STATIONARY DENSITY AND RELAXATION RATES OF DIFFUSION MONTE CARLO WITHOUT BRANCHING

A walk that drifts and diffuses under a positive guide function ψ_T, with branching switched off, relaxes to the density ψ_T². Its relaxation rates are the excitation energies of an auxiliary Hamiltonian H_T whose ground state is ψ_T. They coincide with the excitation energies of the physical Hamiltonian when ψ_T is the physical ground state.

1. Conventions and premises

The point R collects the positions of N particles of equal mass m and ranges over the whole 3N-dimensional space; ∇ is the gradient in that space. No exchange symmetry is imposed. The Hamiltonian is H = T + V, with T = −D∇², D = ħ²/(2m) and a real potential V(R). Its discrete energies, counted with multiplicity, are E_0, E_1, … in ascending order. Functions are real, and (g, h) = ∫ g h dR is their scalar product.

Imaginary time τ = it/ħ has the dimension of an inverse energy, so rates have the dimension of an energy. With a constant reference energy E_ref, the projector equation is

−∂Φ/∂τ = (H − E_ref)Φ.   (1)

The guide function defines a drift field F, an auxiliary potential U and the local energy E_L:

F = 2∇ψ_T/ψ_T,   U = D∇²ψ_T/ψ_T,   E_L = (Hψ_T)/ψ_T = V − U.   (2)

The flux J of a density f and the Fokker–Planck operator L are

J = −D(∇f − Ff),   Lf = −∇·J = D∇·(∇f − Ff).   (3)

Step 1 below shows that the importance-sampled function f = ψ_TΦ obeys

∂f/∂τ = Lf − (E_L − E_ref)f.   (4)

The last term, which creates or removes walkers at a position-dependent rate, is the branching term. Dropping it leaves

∂f/∂τ = Lf.   (5)

This is the Fokker–Planck equation of the walk dR = DF dτ + √(2D) dW, where the components of W are independent Wiener processes of variance τ.

The results hold under four premises.

P1. ψ_T is continuous, strictly positive, independent of τ and normalised, ∫ψ_T² dR = 1. It is twice continuously differentiable except where a particle meets another particle or a fixed nucleus.

P2. H and T + U are self-adjoint on the domain of T, and ψ_T lies in that domain.

P3. The surface terms of integrations by parts vanish, both at infinity and around the exceptional points of P1.

P4. Time is continuous. The initial density is non-negative with integral 1, and f(R, 0)/ψ_T is square integrable.

For a function A(R), write ⟨A⟩ = ∫Aψ_T² dR, δA = A − ⟨A⟩ and σ_A² = ⟨δA²⟩. The distance of a density from ψ_T² is measured by χ, where χ²(τ) = ∫(f − ψ_T²)²/ψ_T² dR.

2. Statement

(a) Stationary state. The normalised density with zero flux is f = ψ_T². No other normalised density with square-integrable f/ψ_T is stationary under (5).

(b) Similarity. The operator −L is similar to a Hamiltonian:

−ψ_T⁻¹ L ψ_T = H_T,   H_T = T + D∇²ψ_T/ψ_T = H − E_L(R).   (6)

H_T is non-negative, and ψ_T is its non-degenerate ground state, with eigenvalue 0.

(c) Relaxation. Let φ_k be orthonormal eigenfunctions of H_T with eigenvalues λ_k, where φ_0 = ψ_T and λ_0 = 0. Then

f(R, τ) = ψ_T² + Σ c_k exp(−λ_k τ) ψ_T φ_k + continuum part.   (7)

The sum runs over k ≥ 1, with c_k = ∫(φ_k/ψ_T) f(R, 0) dR; the continuum part is the corresponding integral over any continuous spectrum of H_T. The distance χ tends to zero. If the gap Δ is the lowest point of the spectrum of H_T on the functions orthogonal to ψ_T, then

χ(τ) ≤ χ(0) exp(−Δτ).   (8)

(d) Ground-state guide. If ψ_T is the ground state of H, the rates are λ_k = E_k − E_0.

(e) Correlations. For a stationary walk and 0 < σ_A < ∞, let C_A(τ) be the mean of δA(R(0)) δA(R(τ)). If Δ > 0, the integrated autocorrelation time obeys

τ_A = σ_A⁻² ∫₀^∞ C_A(τ) dτ ≤ 1/Δ.   (9)

(f) Hydrogen atom. In atomic units, the guide ψ_T ∝ exp(−ar) with a > 0 gives the discrete rates

λ(n) = (a²/2)(1 − 1/n²),   n = 1, 2, 3, …,   (10)

each n²-fold degenerate, and a continuum of rates from a²/2 upward. The level n = 1 is the stationary state, and Δ = 3a²/8.

3. Proof

Step 1. The similarity transformation.

Since ψ_T is positive, any f can be written as f = ψ_Tφ. By (2), Ff = 2φ∇ψ_T, so the product rule gives

∇f − Ff = ψ_T∇φ + φ∇ψ_T − 2φ∇ψ_T = ψ_T∇φ − φ∇ψ_T.

In the divergence of this expression the two terms ∇ψ_T·∇φ cancel. Therefore

L(ψ_Tφ) = D(ψ_T∇²φ − φ∇²ψ_T) = −ψ_T(T + U)φ.   (11)

Division by −ψ_T gives the first form of H_T in (6). The second follows from U = V − E_L, which turns T + U into H − E_L.

The same identity yields (4). Multiply (1) by ψ_T and insert H = H_T + E_L:

∂(ψ_TΦ)/∂τ = −ψ_T H_TΦ − (E_L − E_ref)ψ_TΦ.

By (11), the first term on the right is L(ψ_TΦ). Removing the branching term thus amounts to replacing H − E_ref by H_T in the projector equation. The potential V is absent from T + U, so the walk without branching is determined by D and ψ_T.

Step 2. The zero-flux density.

The quotient rule gives ∇(f/ψ_T²) = (∇f − Ff)/ψ_T². The flux in (3) is therefore

J = −Dψ_T² ∇(f/ψ_T²).   (12)

Because ψ_T² is positive, J vanishes everywhere if and only if f/ψ_T² has zero gradient. Configuration space is connected, so this ratio is then a single constant, and normalisation makes it 1. A density with J = 0 has Lf = 0 and is stationary. For any solution of (5), the divergence theorem and P3 give d/dτ ∫f dR = −∫∇·J dR = 0, so the normalisation is conserved.

Step 3. The ground state of H_T.

The definition of U gives

H_Tψ_T = −D∇²ψ_T + D∇²ψ_T = 0.

To see that no lower eigenvalue exists, write an arbitrary function in the domain of H_T as φ = ψ_T w. Equations (11) and (12), applied to f = ψ_T²w, give

H_T(ψ_T w) = −Dψ_T⁻¹ ∇·(ψ_T²∇w) = −Dψ_T(∇²w + F·∇w).   (13)

Multiply by ψ_T w and integrate by parts, using P3:

(φ, H_Tφ) = D ∫ψ_T² |∇w|² dR ≥ 0.   (14)

The spectrum of the self-adjoint operator H_T is therefore real and non-negative. If H_Tφ = 0, the integral in (14) vanishes, w is constant and φ is a multiple of ψ_T. The eigenvalue 0 is thus non-degenerate, which completes (b).

Now let f be any stationary density with square-integrable f/ψ_T, with no condition on its flux. From Lf = 0 and (11) follows H_T(f/ψ_T) = 0. Hence f/ψ_T is a multiple of ψ_T, and normalisation gives f = ψ_T². This completes (a).

Step 4. The relaxation spectrum.

By (11), equation (5) is equivalent to ∂φ/∂τ = −H_Tφ for φ = f/ψ_T. Premises P2 and P4 allow the solution to be written as

φ(τ) = exp(−τH_T) φ(0).

By the spectral theorem, the component of φ(0) along φ_k is multiplied by exp(−λ_k τ). That component is (φ_k, φ(0)) = c_k. For the ground state it equals

c_0 = (ψ_T, φ(0)) = ∫f(R, 0) dR = 1.

Multiplying the expansion of φ(τ) by ψ_T gives (7). Each mode ψ_Tφ_k is an eigenfunction of L with eigenvalue −λ_k. For k ≥ 1 it carries no net probability, since its integral is (ψ_T, φ_k) = 0. Because λ_0 = 0, every rate is also an energy difference from the ground state of H_T.

The remainder η = φ − ψ_T is orthogonal to ψ_T, evolves with the same operator exp(−τH_T), and has squared norm χ². The spectral theorem therefore gives

χ²(τ) = ∫exp(−2λτ) dμ(λ),   (15)

where μ is the spectral measure of η(0). This measure is non-negative, has total weight χ²(0), is confined to λ ≥ Δ and has no weight at the point λ = 0. Dominated convergence shows that χ tends to zero, even if Δ = 0. Replacing exp(−2λτ) by its upper bound exp(−2Δτ) gives (8) and completes (c).

The bound passes to averages. For finite σ_A, the difference ∫Af dR − ⟨A⟩ equals (ψ_T δA, η), and the Cauchy–Schwarz inequality gives

|∫Af dR − ⟨A⟩| ≤ σ_A χ(0) exp(−Δτ).

For A = E_L the limiting value is ⟨E_L⟩ = (ψ_T, Hψ_T), the variational energy of the guide.

Step 5. The ground-state guide.

By (6), H and H_T differ by the function E_L(R). By (2), this function is constant if and only if ψ_T is an eigenfunction of H. Call the constant E; then H = H_T + E. Since the spectrum of H_T starts at 0, that of H starts at E, so E = E_0 and the positive eigenfunction ψ_T is the ground state. Consequently

H_T = H − E_0.

The two operators have the same eigenfunctions, and λ_k = E_k − E_0, which is (d). With E_ref = E_0 the branching term in (4) is then zero, and (4) and (5) are the same equation.

Step 6. Correlations along the walk.

In a stationary walk the starting point has density ψ_T². Weighting it by δA and propagating with (5) for a time τ gives exp(τL)(ψ_T² δA). Integrating against δA at the end point and using (6),

C_A(τ) = ∫δA exp(τL)(ψ_T² δA) dR = (g, exp(−τH_T) g),   g = ψ_T δA.

The function g is orthogonal to ψ_T and has squared norm σ_A². Hence C_A(τ)/σ_A² is an average of exp(−λτ) with non-negative weights on λ ≥ Δ. Its integral over τ is the same average of 1/λ, which cannot exceed 1/Δ. This proves (e).

The integral can be evaluated without the eigenfunctions. Suppose that ψ_T w lies in the domain of H_T and solves H_T(ψ_T w) = g. Then C_A(τ) is minus the τ-derivative of (g, exp(−τH_T) ψ_T w). This scalar product starts at ⟨w δA⟩. It tends to zero, because exp(−τH_T) ψ_T w tends to a multiple of ψ_T, which is orthogonal to g. Thus

τ_A = ⟨w δA⟩/σ_A²   when   H_T(ψ_T w) = ψ_T δA.   (16)

4. The hydrogen atom with an exponential guide

Take one non-relativistic electron and a fixed point nucleus. In atomic units, lengths are in bohr, energies and rates in hartree, and τ in hartree⁻¹. Then D = 1/2 and

H = −½∇² − 1/r,   ψ_T = (a³/π)^(1/2) exp(−ar).

The drift field has magnitude 2a and points toward the nucleus. For a radial function, ∇² = d²/dr² + (2/r)d/dr, so ∇²ψ_T/ψ_T = a² − 2a/r. Equations (2) and (6) become

H_T = −½∇² − a/r + a²/2,   E_L = −a²/2 + (a − 1)/r.   (17)

Both H and H_T contain a Coulomb potential plus at most a constant, so they are self-adjoint on the domain of T by Kato's theorem. The guide lies in that domain because it and its Laplacian are square integrable. For the functions used below, surface terms vanish at infinity through exponential decay, and at the nucleus because bounded integrands are taken over a sphere of area 4πr².

The rates. In the scaled coordinate x = ar,

H_T = a²(−½∇ₓ² − 1/x + ½).

The bracket is the hydrogen Hamiltonian in the variable x, shifted by ½. The hydrogen spectrum consists of the n²-fold levels −1/(2n²) and a continuum from 0 upward. Adding ½ and multiplying by a² gives (10) and the continuum threshold a²/2. The lowest non-zero rate belongs to n = 2, so Δ = 3a²/8. This proves (f).

Each rate is a² times the corresponding excitation energy of H. At a = 1 the local energy in (17) is the constant −½ and the two spectra of gaps agree, as (d) requires. Since a² can lie on either side of 1, Δ is neither an upper nor a lower bound on the physical gap.

The relaxation rates (10) for n = 2, 3 and 4 and the continuum threshold a²/2 are plotted against the guide exponent a, with horizontal lines at the physical gap, 0.375 hartree, and the ionisation energy, 0.500 hartree. The gap Δ and the threshold cross their respective lines at a = 1, where the guide is the ground state. A more diffuse guide (a < 1) makes every mode decay more slowly than its counterpart under H, and a more compact one (a > 1) makes it decay faster.

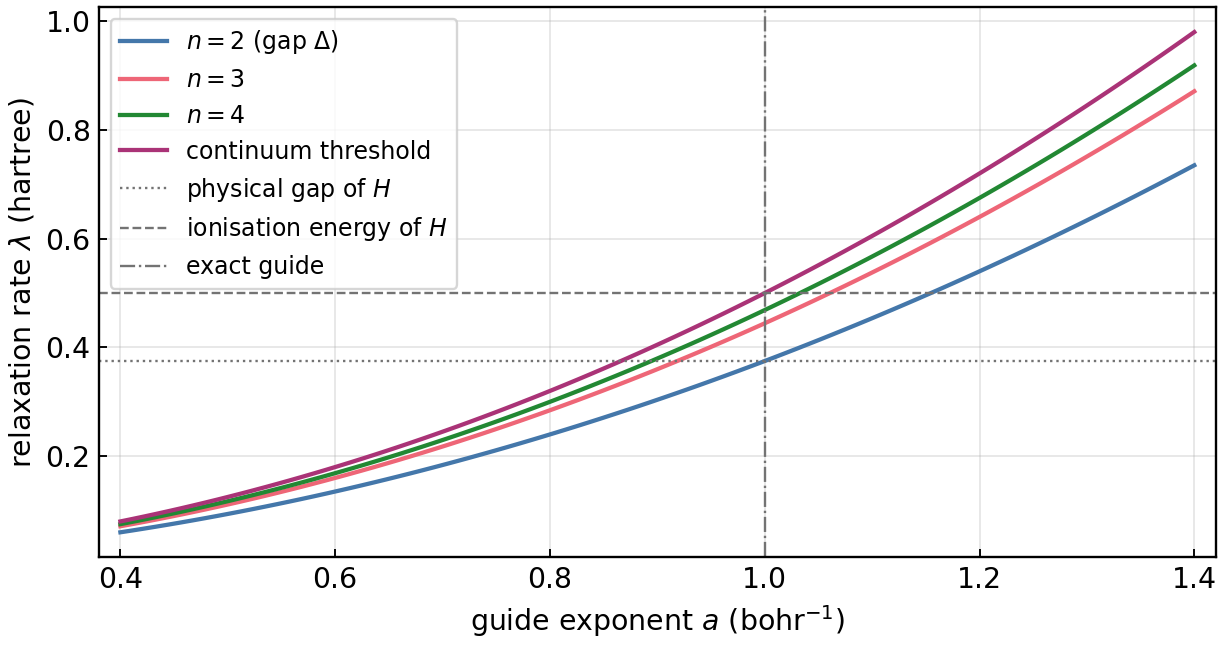

The stationary averages. The radial density is 4a³r² exp(−2ar), and its moments are

⟨r^j⟩ = (j + 2)!/[2(2a)^j],   j = −2, −1, 0, 1, …   (18)

They give ⟨1/r⟩ = a, ⟨1/r²⟩ = 2a², ⟨r⟩ = 3/(2a), ⟨r²⟩ = 3/a² and ⟨r³⟩ = 15/(2a³). With (17),

⟨E_L⟩ = a²/2 − a = −½ + (a − 1)²/2.

The relative deviation of this energy from E_0 has magnitude (a − 1)², of second order in a − 1. That of the rates from the physical gaps is a² − 1 = 2(a − 1) + (a − 1)², of first order.

A single relaxing mode. The spherical n = 2 eigenfunction of H_T is proportional to (ar/2 − 1) exp(−ar/2). By (7), a solution of (5) is

f(r, τ) = ψ_T² [1 + (ar/2 − 1) exp(ar/2) exp(−Δτ)].   (19)

The function (s − 1)eˢ equals −1 at s = 0 and has the non-negative derivative s eˢ for s ≥ 0. The bracket in (19) is therefore non-negative for τ ≥ 0. The mode carries no net probability, so f is normalised. Furthermore,

χ²(0) = 4 ∫₀^∞ x²(x/2 − 1)² exp(−x) dx = 4(6 − 6 + 2) = 8.

Thus P4 holds, and this density attains the bound (8) with equality. The mode contributes to the mean radius with the amplitude

(4/a) ∫₀^∞ x³(x/2 − 1) exp(−3x/2) dx = (4/a)[12(2/3)⁵ − 6(2/3)⁴] = 128/(81a),

so that

∫r f dR = 3/(2a) + [128/(81a)] exp(−Δτ).   (20)

The correlation times. For a radial function w, with primes denoting derivatives in r, equation (13) reads

H_T(ψ_T w) = −ψ_T [w″/2 + (1/r − a)w′].

The choice w = r²/(2a) makes the right side ψ_T[r − 3/(2a)], which is ψ_T δA for A = r. By (18), the variance of r is 3/(4a²), and

⟨w δA⟩ = (⟨r³⟩ − ⟨r²⟩⟨r⟩)/(2a) = 3/(2a⁴).

Equation (16) then gives τ_r = 2/a².

The choice w = −r makes the right side ψ_T(1/r − a), which is ψ_T δA for A = 1/r. The variance of 1/r is a², and ⟨w δA⟩ = −1 + a⟨r⟩ = ½. By (17), δE_L = (a − 1)(1/r − a), and a non-zero constant factor cancels in (9). For a ≠ 1 the local energy therefore has the correlation time τ_E = 1/(2a²).

5. Numerical illustration

Take an assumed guide exponent a = 0.8 bohr⁻¹. Equation (10) gives the following rates of this model walk, listed with the excitation energies of H. Rates and energies are in hartree, decay times in hartree⁻¹.

Level | Rate | Decay time | Excitation energy of H
n = 2 | 0.2400 | 4.167 | 0.3750
n = 3 | 0.2844 | 3.516 | 0.4444
n = 4 | 0.3000 | 3.333 | 0.4688
continuum threshold | 0.3200 | 3.125 | 0.5000

The stationary mean of the local energy is -0.480 hartree, which lies 4.0 % of |E_0| above E_0 = −½ hartree. Every non-zero rate lies 36 % below the corresponding excitation energy.

A population prepared in the density (19) starts with a mean radius of 3.850 bohr and relaxes to 1.875 bohr. By (20), the excess has the initial value 1.975 bohr and falls to a chosen tolerance of 0.01 bohr at

τ = Δ⁻¹ ln(1.975/0.01) = 22.0 hartree⁻¹.

In the stationary walk the integrated autocorrelation times are τ_r = 3.125 hartree⁻¹ for the radius and τ_E = 0.781 hartree⁻¹ for the local energy. Both lie below the bound 1/Δ = 4.167 hartree⁻¹ set by (9).